# Grooving to rupture: comments on the isolated boundary

A grain boundary that crosses a silicide film of thickness $h$ draws a groove into the free surface. For transport by surface diffusion, a small slope, a flat lower interface and an isolated boundary, the root of the groove reaches the lower interface at the time

$$t_0=\frac{1}{B}\left(\frac{h}{Z_0m}\right)^4,\qquad m=\frac{\gamma_{gb}}{2\gamma_s},\qquad B=\frac{D_s\gamma_s\Omega^2n_s}{k_BT}.\tag{1}$$

Here $Z_0=(2/\pi)\Gamma(3/4)$ = 0.780, $\gamma_{gb}$ and $\gamma_s$ are the energies per unit area of the boundary and the surface, $D_s$ is the surface diffusivity, $\Omega$ the volume of a formula unit, $n_s$ the number of mobile formula units per unit area, and $k_BT$ the thermal energy. The assumption examined here is isolation. It is replaced by a finite boundary spacing $L$, and the other premises are kept.

### On the premises that are kept

The boundaries are immobile parallel planes, perpendicular to the film, at $x=jL$ with integer $j$. The surface height $y(x,t)$ is measured upward from the initial surface, which is flat at $t=0$. The lower interface stays at $y=-h$, and rupture means the first contact of the surface with it.

Matter moves along the free surface and nowhere else: there is no evaporation, no flow along the boundaries or the lower interface, and no exchange with the silicon. The silicide, with or without platinum, is treated as one species of fixed composition with one effective $D_s$. The surface energy is isotropic, the temperature is constant, and all equations are linearised in the slope.

### On where $B$ and $m$ come from

Let the subscripts $x$ and $t$ denote derivatives. By the Gibbs–Thomson relation, the chemical potential of a formula unit, relative to a flat surface, is $\mu=-\Omega\gamma_s y_{xx}$, positive on a crest. The Nernst–Einstein relation gives the surface flux $J=-(D_sn_s/k_BT)\,\mu_x$, and conservation of matter gives $y_t=-\Omega J_x$. Together these yield

$$y_t=-B\,y_{xxxx}.\tag{2}$$

At a root, the two surface tensions balance the tension of the boundary, $2\gamma_s\sin\beta=\gamma_{gb}$, where $\beta$ is the angle between the surface and the film plane. To first order in $\beta$ the slope $\tan\beta$ equals $m$. The profile is mirror symmetric about the boundary, and the boundary takes up no matter, so the flux vanishes at the root. For the grain $0<x<L$ the conditions are

$$y_x(0)=m,\qquad y_x(L)=-m,\qquad y_{xxx}(0)=y_{xxx}(L)=0.\tag{3}$$

Neither (2) nor the conditions at $x=0$ refer to a neighbour. An isolated boundary is the problem in which the two conditions at $x=L$ are replaced by the demand that the surface be undisturbed as $x\to\infty$.

### On the solution with the neighbours left in

Integrating (2) over the grain and using the zero flux at both ends shows that the mean height stays zero. The profile is symmetric about the middle of the grain, so it is a sum of terms $a_n(t)\cos k_nx$ with $k_n=2\pi n/L$ and $n\ge1$. Four integrations by parts, with (3) supplying the end terms, give

$$\int_0^L y_{xxxx}\cos k_nx\,dx=2mk_n^2+k_n^4\int_0^L y\cos k_nx\,dx .$$

Each amplitude therefore obeys $da_n/dt=-Bk_n^4a_n-4mBk_n^2/L$. With $a_n(0)=0$ the solution is

$$y(x,t)=-\frac{4m}{L}\sum_{n=1}^{\infty}\frac{1-e^{-Bk_n^4t}}{k_n^2}\cos k_nx .\tag{4}$$

All cosines carry coefficients of the same sign, so no point of the surface lies lower than the root, and rupture happens there. Define the diffusion length $\ell=(Bt)^{1/4}$ and the reduced time $\tau=Bk_1^4t=(2\pi\ell/L)^4$. The depth of the root below the initial surface, $d=-y(0,t)$, is

$$d=\frac{mL}{\pi^2}F(\tau),\qquad F(\tau)=\sum_{n=1}^{\infty}\frac{1-e^{-n^4\tau}}{n^2}.\tag{5}$$

### On the step at which isolation enters

Isolation is the replacement of the sum in (4) by an integral. For $L\to\infty$ at fixed $\ell$, the spacing $2\pi/L$ of the wave numbers goes to zero. With $q=k\ell$ the profile becomes

$$y=-m\ell\,Z\!\left(\frac{|x|}{\ell}\right),\qquad Z(u)=\frac{2}{\pi}\int_0^\infty\frac{1-e^{-q^4}}{q^2}\cos qu\;dq .\tag{6}$$

At $u=0$ one integration by parts turns the integral into $\int_0^\infty4q^2e^{-q^4}dq=\Gamma(3/4)$, so $Z(0)=Z_0$. The depth is $d=Z_0m\ell$, and setting $d=h$ gives (1). In terms of (5), the same step replaces $F(\tau)$ by

$$F_0(\tau)=\Gamma(3/4)\,\tau^{1/4}.$$

The fourth power of $h$ rests on this step. Once $L$ is gone, $\ell$ is the one length left in the surface problem, and linearity makes $d$ proportional to $m\ell$. With $L$ present, that product is multiplied by a function of $L/\ell$.

The length against which $L$ has to be measured is thus the diffusion length at rupture. According to (1) this is $\ell_0=h/(Z_0m)$, so the parameter that controls isolation is

$$u_0=\frac{L}{\ell_0}=\frac{Z_0\,mL}{h}.$$

It contains the slope. A large ratio $L/h$ does not make $u_0$ large when $m$ is of the order of $h/L$.

### On what one groove does at a distance

To evaluate $Z(u)$ for $u\ge0$, split the numerator in (6), with its cosine, into $\cos qu-1$ and $1-e^{-q^4}\cos qu$. The first part contributes $-u$ to $Z$. Integrating the second by parts gives

$$Z(u)=-u+\frac{2}{\pi}\int_0^\infty e^{-q^4}\left(4q^2\cos qu+\frac{u\sin qu}{q}\right)dq .\tag{7}$$

Differentiating before the integration by parts gives $Z'(u)=-1+(2/\pi)\int_0^\infty e^{-q^4}q^{-1}\sin qu\,dq$. Hence $Z'(0)=-1$, which is the slope condition at the root.

By the sign convention of (6), positive $Z$ is a lowered surface and negative $Z$ a raised one. The first three zeros of $Z$ lie at $u_1$ = 1.14, $u_2$ = 4.84 and $u_3$ = 7.88. Between $u_1$ and $u_2$ stands a ridge, with its crest at $u$ = 2.30, where $Z$ = −0.194. Between $u_2$ and $u_3$ follows a shallower trough, with its bottom at $u$ = 5.81, where $Z$ = 0.0189. A groove can therefore raise or lower the surface at the position of its neighbour, depending on the distance between them in units of $\ell$.

### On adding the neighbours

Place one profile (6) at every boundary. Their sum satisfies (2) between the boundaries, because that equation is linear. At any given root, the grooves at equal distances to the left and right contribute opposite slopes and opposite third derivatives, so the conditions (3) are preserved. By Poisson's summation formula this sum is the series (4). At the root it gives

$$d=Z_0m\ell\left[1+\varepsilon\!\left(\frac{L}{\ell}\right)\right],\qquad \varepsilon(u)=\frac{2}{Z_0}\sum_{j=1}^{\infty}Z(ju).\tag{8}$$

The factor 2 counts the two sides. Comparison with (5) shows that $1+\varepsilon=F/F_0$, so $\varepsilon$ is the relative change of depth that the isolated groove leaves out.

### On why the correction is no power of $\ell/L$

Write (6) as $1/\pi$ times an integral of $(1-e^{-q^4})e^{iqu}/q^2$ over the whole real axis. This integrand has no singularity, so the path can be moved into the upper half plane. For $u>0$ the term $e^{iqu}/q^2$ then integrates to zero, as closing the path above shows. What remains is

$$Z(u)=-\frac{1}{\pi}\int\frac{e^{-q^4+iqu}}{q^2}\,dq .$$

For large $u$ the method of steepest descent applies. The saddle points satisfy $4q^3=iu$, and the path crosses the one at $q_s=(u/4)^{1/3}e^{i\pi/6}$ and its mirror image in the imaginary axis. With $\rho=(u/4)^{4/3}$, the exponent at $q_s$ is $3\rho\,e^{2\pi i/3}$ and its second derivative is $-12q_s^2$. The two Gaussian integrals are complex conjugates, and their sum is

$$Z(u)\simeq-\frac{8}{u\sqrt{6\pi}}\;e^{-3\rho/2}\,\sin\frac{3\sqrt3\,\rho}{2},\qquad u\to\infty .\tag{9}$$

The envelope falls faster than any power of $1/u$. An expansion of the depth in powers of $\ell/L$ therefore has no correction term at any order. The expansion that does contain the effect is the one by neighbours in (8). Its terms are ordered by their envelopes, and the leading one, $j=1$, changes sign again and again as the spacing grows.

### On the first correction to the rupture time

Let $t_r$ be the rupture time with the neighbours present, $\ell_r$ the diffusion length at that time, and $u_r=L/\ell_r$. Setting $d=h$ in (8) gives $\ell_r[1+\varepsilon(u_r)]=\ell_0$, or

$$\frac{t_r}{t_0}=\big[1+\varepsilon(u_r)\big]^{-4},\qquad u_r=u_0\big[1+\varepsilon(u_r)\big].\tag{10}$$

Write $\varepsilon_0=\varepsilon(u_0)$ and let $\varepsilon_0'$ be the derivative at $u_0$. One iteration of the second equation gives $\varepsilon(u_r)=\varepsilon_0+u_0\varepsilon_0'\varepsilon_0+\dots$, and the first equation becomes

$$\frac{t_r}{t_0}=1-4\varepsilon_0+\varepsilon_0\left(10\,\varepsilon_0-4u_0\varepsilon_0'\right)+\dots$$

Keeping the linear term and the nearest neighbour on each side yields the first correction:

$$\boxed{\;\frac{t_r-t_0}{t_0}\simeq-\frac{8\,Z(u_0)}{Z_0},\qquad u_0=\frac{Z_0\,mL}{h}\;}\tag{11}$$

The factor 8 is the product of two neighbours and the fourth power that links time to depth. Besides the premises of the model, (11) uses $|\varepsilon_0|\ll1$ and $|u_0\varepsilon_0'|\ll1$, and it drops the terms $j\ge2$ of (8). Its sign is opposite to that of $Z(u_0)$. A root that lies under the ridges of its neighbours breaks through later than (1) predicts, and a root that lies in their troughs breaks through earlier.

### On whether the root arrives at all

Each term of $F$ in (5) grows with time, and the sum rises from zero towards $\sum n^{-2}=\pi^2/6$. The depth thus approaches the limit

$$h_c=\frac{mL}{6}.$$

The profile in this limit is the parabola $y=mx(1-x/L)-mL/6$. It has the slopes required by (3), zero mean height and uniform curvature, so its chemical potential is uniform and no flux remains. Its cosine coefficients are the long-time values of those in (4).

Rupture at a finite time occurs if and only if $h<h_c$. The reduced rupture time $\tau_r$ is then the single root of

$$F(\tau_r)=\frac{\pi^2h}{mL},\qquad t_r=\frac{\tau_r}{B}\left(\frac{L}{2\pi}\right)^4 .\tag{12}$$

This full solution holds for any $L/\ell$ within the premises of the model. In terms of $u_0$, the condition for rupture reads $u_0>6Z_0$ = 4.68, a value beyond the crest of the ridge and below $u_2$. In a film that ruptures, the first ridge can make (11) positive in the interval from $6Z_0$ to $u_2$. From $u_2$ to $u_3$ the trough takes over and (11) is negative.

### On a closed form near the threshold

Equation (12) can be written as $\sum_n n^{-2}e^{-n^4\tau_r}=(\pi^2/6)(1-h/h_c)$. Keeping the slowest mode, $n=1$, gives the approximation $\tau_1$ to $\tau_r$:

$$\tau_1=\ln\frac{6}{\pi^2\,(1-h/h_c)},\qquad t_r\simeq\frac{\tau_1}{B}\left(\frac{L}{2\pi}\right)^4 .\tag{13}$$

The omitted terms are positive, and their sum is at most $(\pi^2/6-1)\,e^{-16\tau_r}$. Taking logarithms and using $\ln(1+z)\le z$ bounds the error:

$$0<\tau_r-\tau_1<\left(\frac{\pi^2}{6}-1\right)e^{-15\tau_1}.$$

As $h$ approaches $h_c$ from below, $\tau_1$ grows without limit and the error vanishes. The rupture time therefore diverges logarithmically at the threshold, whereas (1) and (11) both stay finite there.

### On the exponent 4

Define the local thickness exponent $p=\partial\ln t_r/\partial\ln h$ at fixed $m$, $L$ and $B$. Differentiating (12) gives

$$p=\frac{F(\tau_r)}{\tau_rF'(\tau_r)},\qquad F'(\tau)=\sum_{n=1}^{\infty}n^2e^{-n^4\tau}.\tag{14}$$

With $F_0$ in place of $F$ this is 4. Near the threshold $F$ tends to a constant while $\tau F'$ tends to zero, so $p$ diverges. Since $t_0\propto h^4$, the logarithmic derivative of $t_r/t_0$ with respect to $h$ is $p-4$. The exponent lies below 4 wherever that ratio falls with increasing thickness, and it passes through 4 at each extremum of the ratio. A local exponent of 4 is therefore no proof that the grooves are isolated.

### On the size of the correction in Pt-alloyed NiSi

Take a model of a Pt-alloyed NiSi film of thickness 10 nm, held at 900 K. Its parameters are all assumed, so the results belong to the model and are not measured properties of the silicide:

- boundary spacing $L$ = 400 nm;
- energies $\gamma_s$ = 1.5 J/m² and $\gamma_{gb}$ = 0.6 J/m², which give $m$ = 0.20;
- $\Omega$ = 0.025 nm³ and $n_s$ = 10 nm⁻²;
- $D_s$ = 10⁻¹⁴ m²/s with platinum, against 10⁻¹³ m²/s in a reference film without it.

Platinum is assumed to lower $D_s$ and to leave every other parameter unchanged.

For the alloyed film $B$ = 7540 nm⁴/s and $\ell_0$ = 64.1 nm, so (1) gives $t_0$ = 2240 s. The threshold thickness is $h_c$ = 13.3 nm, which exceeds $h$, so the film ruptures. Although the spacing is 40 times the thickness, $u_0$ is 6.24, and each root lies in the troughs of its two nearest neighbours.

Equation (7) gives $Z(u_0)$ = 0.0167. At the time $t_0$, each nearest neighbour would lower the root by a further 0.215 nm, and the two together would add 4.29 % to the depth. The second neighbours contribute 0.64 % as much as the first. The first correction (11) to the rupture time is **−17.2 %**.

With nearest neighbours, $u_0\varepsilon_0'$ = −0.142, and the second-order term of the expansion of (10) adds 4.3 percentage points, for a total of −12.9 %. The full solution (12) gives $\tau_r$ = 0.889 and $t_r$ = 1930 s, a change of **−13.5 %** from $t_0$. The second-order term thus accounts for most of the gap between (11) and the full solution. The closed form (13) reproduces $\tau_r$ with an error below 1.0 × 10⁻⁶.

In this film the neighbours bring rupture forward. The thickness exponent (14) is $p$ = 3.38, less than 4.

### On other grain sizes

The table keeps $h$ and $m$ and varies the assumed spacing. Its last two columns give $(t_r-t_0)/t_0$.

| $L$ (nm) | $u_0$ | First correction (11), % | Full solution (12), % |
|---|---|---|---|
| 305 | 4.76 | 3.64 | 18.89 |
| 350 | 5.46 | -17.28 | -17.37 |
| 400 | 6.24 | -17.16 | -13.50 |
| 600 | 9.36 | 1.75 | 1.83 |
| 800 | 12.5 | -0.11 | -0.11 |

For spacings up to $6h/m$ = 300 nm the film does not rupture. In the first row, close to that threshold, the nearest-neighbour value of $u_0\varepsilon_0'$ is 0.59. The condition for (11) is not met there, and the first correction gives less than half of the delay.

The ratio $t_r/t_0$ equals 1 where $F=F_0$. This happens at $L$ = 312 nm and again at 505 nm, and between these spacings rupture comes early. The ratio passes through a minimum of 0.826 at $L$ = 355 nm, where $p=4$. The last two rows show the further changes of sign and the shrinking amplitude that follow from (9).

The relative change of the rupture time, $(t_r-t_0)/t_0$, is plotted against the spacing $L$ at $h$ = 10 nm and $m$ = 0.20, from the full solution (12) and from the first correction (11). The two curves nearly coincide at large spacings, where they oscillate about the isolated result with a shrinking amplitude, but (11) makes the minimum too deep and places it at too large a spacing. As $L$ falls towards the threshold of 300 nm, the full solution rises steeply while the first correction stays small.

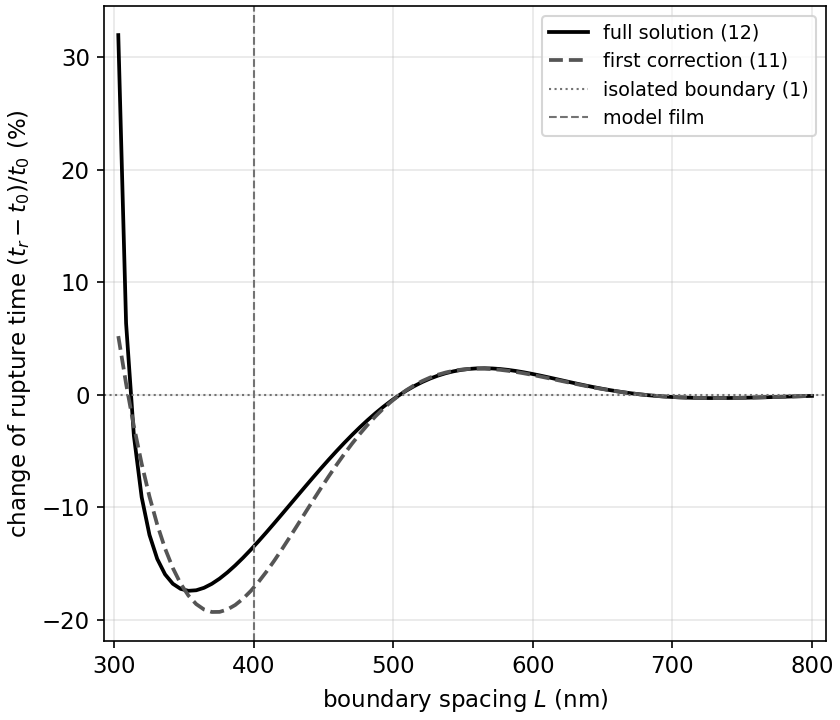

### On what the lowered diffusivity changes

The diffusivity is absent from $u_0$ and from the equation for $\tau_r$. The root has to reach the same depth whatever its speed, and by then the disturbance has spread over the same distance. Lowering $D_s$ therefore stretches $t_0$ and $t_r$ by the same factor and leaves the relative correction unchanged. The reference film has $t_0$ = 224 s and $t_r$ = 193 s, with the same change of −13.5 %. The ratio of the two rupture times is the inverse ratio of the diffusivities, 10, with or without the neighbours.

A comparison at equal annealing time is different, because the two films then have different $\ell$. After 180 s neither has ruptured. Equation (5) gives a depth of 9.79 nm in the reference film, with $\varepsilon$ = 3.3 %, and 5.33 nm in the alloyed film, with $\varepsilon$ = 0.069 %. By (8), a diffusivity deduced from such a depth with the isolated law $d=Z_0m\ell$ is the true one multiplied by $(1+\varepsilon)^4$. The two depths would then indicate that platinum lowers $D_s$ by a factor of 11.4, where the model's factor is 10.

The threshold $h_c=mL/6$ contains no diffusivity either. As long as $D_s$ is positive, lowering it postpones the rupture of a film with $h<h_c$ without preventing it. To prevent rupture in this model film at the same thickness, the spacing has to fall to 300 nm or less at the given slope, or the slope to 0.15 or less at the given spacing.